\section*{Which Landau level is partly filled in a GaN channel with Rashba and Zeeman coupling?}

I want the electron levels of an AlGaN/GaN channel in a perpendicular field of 2 T, at a sheet density of 5 × 10¹² cm$^{-2}$. My model has one occupied parabolic subband. I assume an effective mass of 0.2 free-electron masses, a $g$ factor of 2 and a Rashba parameter of 0.5 meV nm.

The Rashba term mixes spin up and spin down, so I can't just add $\pm\tfrac12 g\mu_B B$ to the Landau ladder. How do I get the levels, and which one is partly filled at zero temperature?

\section*{Answer}

The mixing joins the states in pairs, so you never need more than a $2\times2$ matrix. The levels are
\begin{equation}
E_0=D,\qquad E_N^{\pm}=N\hbar\omega_c\pm\sqrt{D^2+\frac{2\alpha^2N}{l_B^2}}\quad(N\ge1),
\label{result}
\end{equation}
with
\begin{equation}
D=\tfrac12(\hbar\omega_c-g\mu_BB),\qquad \omega_c=\frac{eB}{m},\qquad l_B^2=\frac{\hbar}{eB}.
\label{defs}
\end{equation}

\textbf{Conventions.} The electron has charge $-e$ with $e>0$ and effective mass $m$. The field is $B\hat z$ with $B>0$, and $\hat z$ is the channel normal. The kinetic momentum is $\boldsymbol\Pi=\mathbf p+e\mathbf A$. Energies count from the subband edge at zero field and without spin coupling. The Hamiltonian, without disorder or electron--electron interaction, is
\begin{equation}
H=\frac{\Pi_x^2+\Pi_y^2}{2m}+\frac{\alpha}{\hbar}(\sigma_x\Pi_y-\sigma_y\Pi_x)+\tfrac12 g\mu_BB\,\sigma_z .
\label{ham}
\end{equation}

\subsection*{Problem 1: the ladder without spin}

Turn the kinetic energy into an oscillator, and count the states per unit area in one level.

\textbf{Solution.} The two components of $\boldsymbol\Pi$ don't commute:
\begin{equation}
[\Pi_x,\Pi_y]=-i\hbar e(\partial_xA_y-\partial_yA_x)=-i\hbar eB=-\frac{i\hbar^2}{l_B^2}.
\label{comm}
\end{equation}
Define
\begin{equation}
a=\frac{l_B}{\sqrt2\,\hbar}(\Pi_x-i\Pi_y),\qquad a^\dagger=\frac{l_B}{\sqrt2\,\hbar}(\Pi_x+i\Pi_y).
\label{ladder}
\end{equation}
Then
\begin{equation}
[a,a^\dagger]=\frac{l_B^2}{2\hbar^2}\,2i\,[\Pi_x,\Pi_y]=1 .
\end{equation}
The product $a^\dagger a$ contains the same commutator:
\begin{equation}
a^\dagger a=\frac{l_B^2}{2\hbar^2}\left(\Pi_x^2+\Pi_y^2-i[\Pi_x,\Pi_y]\right)
=\frac{l_B^2}{2\hbar^2}(\Pi_x^2+\Pi_y^2)-\tfrac12 .
\end{equation}
Since $\hbar^2/(ml_B^2)=\hbar\omega_c$, this gives
\begin{equation}
\frac{\Pi_x^2+\Pi_y^2}{2m}=\hbar\omega_c\left(a^\dagger a+\tfrac12\right).
\label{kin}
\end{equation}
The eigenstates $|n\rangle$ of $a^\dagger a$ have $n=0,1,2,\dots$

For the count, take $\mathbf A=(0,Bx,0)$. Now $p_y=\hbar k_y$ is conserved, and $\Pi_y=\hbar k_y+eBx$ vanishes at the orbit centre $x=-k_yl_B^2$. In an area $L_xL_y$ that is periodic along $y$, neighbouring $k_y$ differ by $2\pi/L_y$. For $L_x\gg l_B$, the centres that fit into $L_x$ cover a $k_y$ range of $L_x/l_B^2$. Each level therefore holds
\begin{equation}
n_L=\frac{1}{2\pi l_B^2}=\frac{eB}{h}
\label{deg}
\end{equation}
states per unit area. The spin terms in \eqref{ham} also commute with $p_y$, and a change of $k_y$ merely shifts $x$. The same count thus applies to each level of the full $H$.

\subsection*{Problem 2: the Rashba term on the ladder}

Write the Rashba term with $a$ and $a^\dagger$. Which states does it connect?

\textbf{Solution.} In the basis $(\uparrow,\downarrow)$ of $\sigma_z$, the upper right element of $\sigma_x\Pi_y-\sigma_y\Pi_x$ is
\begin{equation}
\Pi_y+i\Pi_x=i(\Pi_x-i\Pi_y)=\frac{i\sqrt2\,\hbar}{l_B}\,a .
\end{equation}
The lower left element is its adjoint. With the coupling energy
\begin{equation}
\kappa=\frac{\sqrt2\,\alpha}{l_B}
\label{kappa}
\end{equation}
the Rashba term becomes
\begin{equation}
H_R=\kappa\begin{pmatrix}0&ia\\-ia^\dagger&0\end{pmatrix}.
\label{hr}
\end{equation}
It takes $|N,\downarrow\rangle$ to $|N-1,\uparrow\rangle$ with amplitude $i\kappa\sqrt N$, and it takes $|N-1,\uparrow\rangle$ back to $|N,\downarrow\rangle$ with amplitude $-i\kappa\sqrt N$. These two states form a closed pair for every $N\ge1$. The state $|0,\downarrow\rangle$ has no partner, because $a|0\rangle=0$. The pairs and this single state together use each basis state once.

\subsection*{Problem 3: the levels}

Diagonalise $H$.

\textbf{Solution.} The single state has the energy
\begin{equation}
E_0=\tfrac12\hbar\omega_c-\tfrac12g\mu_BB=D .
\end{equation}
In pair $N$, the diagonal energies are
\begin{align}
|N-1,\uparrow\rangle:&\quad (N-\tfrac12)\hbar\omega_c+\tfrac12g\mu_BB=N\hbar\omega_c-D,\\
|N,\downarrow\rangle:&\quad (N+\tfrac12)\hbar\omega_c-\tfrac12g\mu_BB=N\hbar\omega_c+D.
\end{align}
The block to diagonalise is therefore
\begin{equation}
H_N=\begin{pmatrix}N\hbar\omega_c-D&i\kappa\sqrt N\\-i\kappa\sqrt N&N\hbar\omega_c+D\end{pmatrix}.
\label{block}
\end{equation}
Its characteristic equation is
\begin{equation}
(E-N\hbar\omega_c)^2-D^2-\kappa^2N=0 .
\end{equation}
With the abbreviation
\begin{equation}
R_N=\sqrt{D^2+\kappa^2N}
\label{rn}
\end{equation}
the roots are $E_N^\pm=N\hbar\omega_c\pm R_N$, which is \eqref{result}.

\subsection*{Problem 4: the spin in each level}

Take $D>0$. Find the eigenvectors of \eqref{block} and the mean value of $\sigma_z$.

\textbf{Solution.} Up to the common factor $1/\sqrt{2R_N(R_N+D)}$, the vectors are
\begin{equation}
v_+=\begin{pmatrix}i\kappa\sqrt N\\R_N+D\end{pmatrix},\qquad
v_-=\begin{pmatrix}R_N+D\\i\kappa\sqrt N\end{pmatrix}.
\label{vecs}
\end{equation}
To check $v_-$, apply the first row of $H_N-E_N^-$ to it:
\begin{equation}
(R_N-D)(R_N+D)+(i\kappa\sqrt N)^2=R_N^2-D^2-\kappa^2N=0 .
\end{equation}
The second row gives $-i\kappa\sqrt N(R_N+D)+(R_N+D)i\kappa\sqrt N=0$. The vector $v_+$ is orthogonal to $v_-$, so it belongs to the other root. The weights of the two components then give
\begin{equation}
\langle\sigma_z\rangle_\pm=\mp\frac{D}{R_N}.
\label{spin}
\end{equation}
For $\alpha=0$ the lower level of each pair is pure spin up and the upper one pure spin down. At nonzero $\alpha$ the size of $\langle\sigma_z\rangle$ falls as $N$ grows, because $R_N$ grows.

\subsection*{Problem 5: the zero-field limit}

Show that \eqref{result} goes over into the two Rashba branches as $B\to0$.

\textbf{Solution.} Keep a wave number $k>0$ fixed by letting $N=k^2l_B^2/2$ grow as $B$ falls. Then
\begin{equation}
N\hbar\omega_c=\frac{k^2l_B^2}{2}\,\frac{\hbar^2}{ml_B^2}=\frac{\hbar^2k^2}{2m},\qquad
\kappa^2N=\frac{2\alpha^2}{l_B^2}\,\frac{k^2l_B^2}{2}=\alpha^2k^2 .
\end{equation}
Since $D$ is proportional to $B$, it vanishes in the limit, and
\begin{equation}
E_N^\pm\to\frac{\hbar^2k^2}{2m}\pm|\alpha|k .
\end{equation}
You get the same from \eqref{ham} directly. At $B=0$ the Rashba term is $\alpha(\sigma_xk_y-\sigma_yk_x)$. Its trace is zero and its square is $\alpha^2k^2$, so its eigenvalues are $\pm|\alpha|k$.

\subsection*{Problem 6: the order of the levels}

Filling the levels requires their order in energy. Take $\alpha\neq0$, $D>0$, $\kappa^2<2D\hbar\omega_c$ and $\kappa^2<\hbar\omega_c\,g\mu_BB$. Up to which index do the levels follow the order $E_0,E_1^-,E_1^+,E_2^-,E_2^+,\dots$?

\textbf{Solution.} Since $R_0=D$, the single level is the $N=0$ member of the upper branch, $E_0=E_0^+$. The upper branch rises with $N$, because both of its terms do. For the lower branch, use $R_{N+1}^2-R_N^2=\kappa^2$:
\begin{equation}
E_{N+1}^--E_N^-=\hbar\omega_c-\frac{\kappa^2}{R_{N+1}+R_N}>\hbar\omega_c-\frac{\kappa^2}{2D}>0 .
\end{equation}
So each branch is ordered within itself. Between the branches, $E_N^-<E_N^+$ holds for $N\ge1$, and the remaining gap is
\begin{equation}
E_{N+1}^--E_N^+=\hbar\omega_c-R_N-R_{N+1}.
\label{gap}
\end{equation}
It shrinks as $N$ grows. Let $N_\times$ be the value, treated as continuous, at which it reaches zero. There the sum $R_{N+1}+R_N$ is $\hbar\omega_c$, so the difference $R_{N+1}-R_N$ is $\kappa^2/\hbar\omega_c$. Half of sum minus difference is $R_N$, and \eqref{rn} then gives
\begin{equation}
N_\times=\frac{1}{\kappa^2}\left[\frac14\left(\hbar\omega_c-\frac{\kappa^2}{\hbar\omega_c}\right)^2-D^2\right].
\label{cross}
\end{equation}
The condition $\kappa^2<\hbar\omega_c\,g\mu_BB$ makes $N_\times$ positive, because $\hbar\omega_c-2D=g\mu_BB$. The simple order holds for every step from $E_N^+$ to $E_{N+1}^-$ with $N<N_\times$.

Now count the levels below $E_M^-$ for $M-1<N_\times$. The lower branch supplies $M-1$ of them, and the upper branch supplies $M$, from $N=0$ to $M-1$. That makes $2M-1$ levels. With the filling factor
\begin{equation}
\nu=\frac{n_s}{n_L}=\frac{hn_s}{eB}
\label{nu}
\end{equation}
for a sheet density $n_s$, the level $E_M^-$ is partly filled at zero temperature when $2M-1<\nu<2M$.

\subsection*{Problem 7: your channel}

Put in 2 T, 5 × 10¹² cm$^{-2}$ and the assumed mass, $g$ factor and Rashba parameter. Find the partly filled level and its distance to its neighbours.

\textbf{Solution.} The magnetic length is 18.1 nm. The energies that enter \eqref{result} are

\begin{center}
\begin{tabular}{lr}
Quantity & Value (meV)\\
\hline
$\hbar\omega_c$ & 1.16\\
$g\mu_BB$ & 0.232\\
$D$ & 0.463\\
$\kappa$ & 0.0390
\end{tabular}
\end{center}

These values meet the conditions of Problem 6, and \eqref{cross} gives $N_\times=$ 78.9.

Each level holds 4.84 × 10¹⁰ cm$^{-2}$, so the filling factor is $\nu=$ 103.4. That means 103 full levels and one more that is filled to a fraction of 0.39. From $2M-1=$ 103 you get $M=$ 52. This lies below $N_\times$, so the simple order still holds there. The partly filled level is $E_M^-$, and the Fermi energy lies in it:

\begin{center}
\begin{tabular}{lrl}
Level & Energy (meV) & Occupation\\
\hline
$E_{M-1}^+$ & 59.58 & full\\
$E_M^-$ & 59.66 & partly filled\\
$E_M^+$ & 60.74 & empty\\
$E_{M+1}^-$ & 60.81 & empty
\end{tabular}
\end{center}

The two gaps next to the Fermi energy are
\begin{equation}
E_M^--E_{M-1}^+=\hbar\omega_c-R_{M-1}-R_M,\qquad E_M^+-E_M^-=2R_M .
\end{equation}
They come to 0.0757 meV below and 1.08 meV above. With $\alpha=0$ they would be $g\mu_BB=$ 0.232 meV and $2D=$ 0.926 meV. The Rashba coupling thus narrows the lower gap and widens the upper one, because it makes $R_N$ larger than $D$.

The levels $E_{M-1}^+$ and $E_M^-$ draw together as $\alpha$ grows and cross only beyond the assumed value, which the vertical line marks, while $E_M^-$ and $E_M^+$ move apart. The plot shows the four levels of the table against the Rashba parameter for $M=$ 52, with the field held at 2 T, the mass at 0.2 free-electron masses and the $g$ factor at 2.

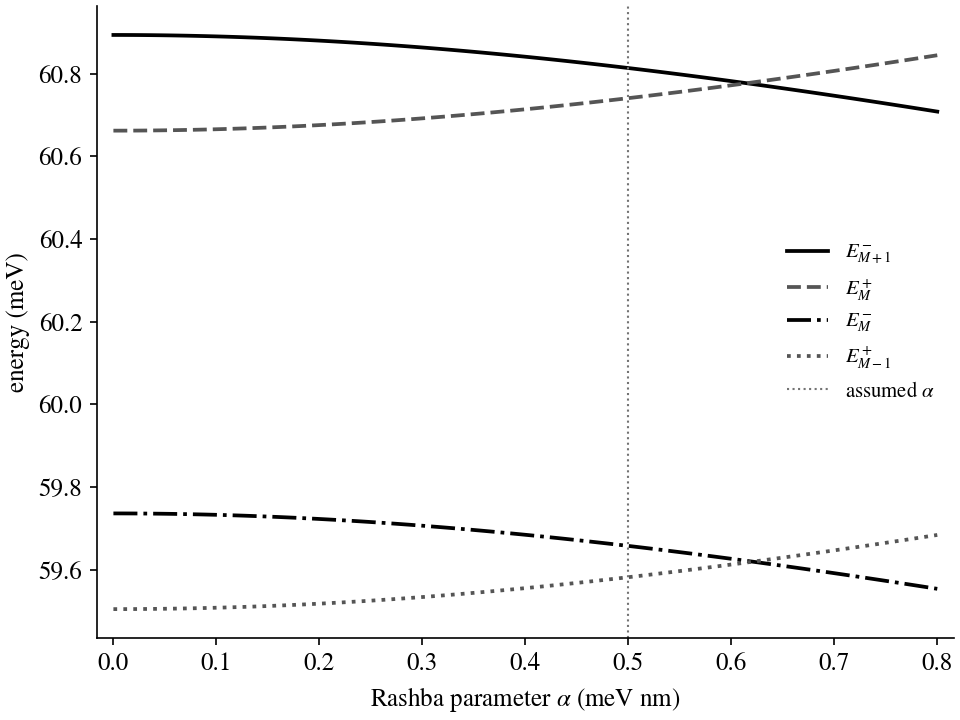

It also reduces the mean spin along $\hat z$. By \eqref{spin}, the partly filled level has $\langle\sigma_z\rangle=D/R_M=$ 0.855, where the model without Rashba coupling gives 1.

So the answer to your question is $E_M^-$ with $M=$ 52, at 59.66 meV above the subband edge. The index $M$ follows from density and field as long as $M-1<N_\times$ and the other conditions of Problem 6 hold. The energies and gaps depend on the assumed mass, $g$ factor and Rashba parameter, so they are results of this model channel.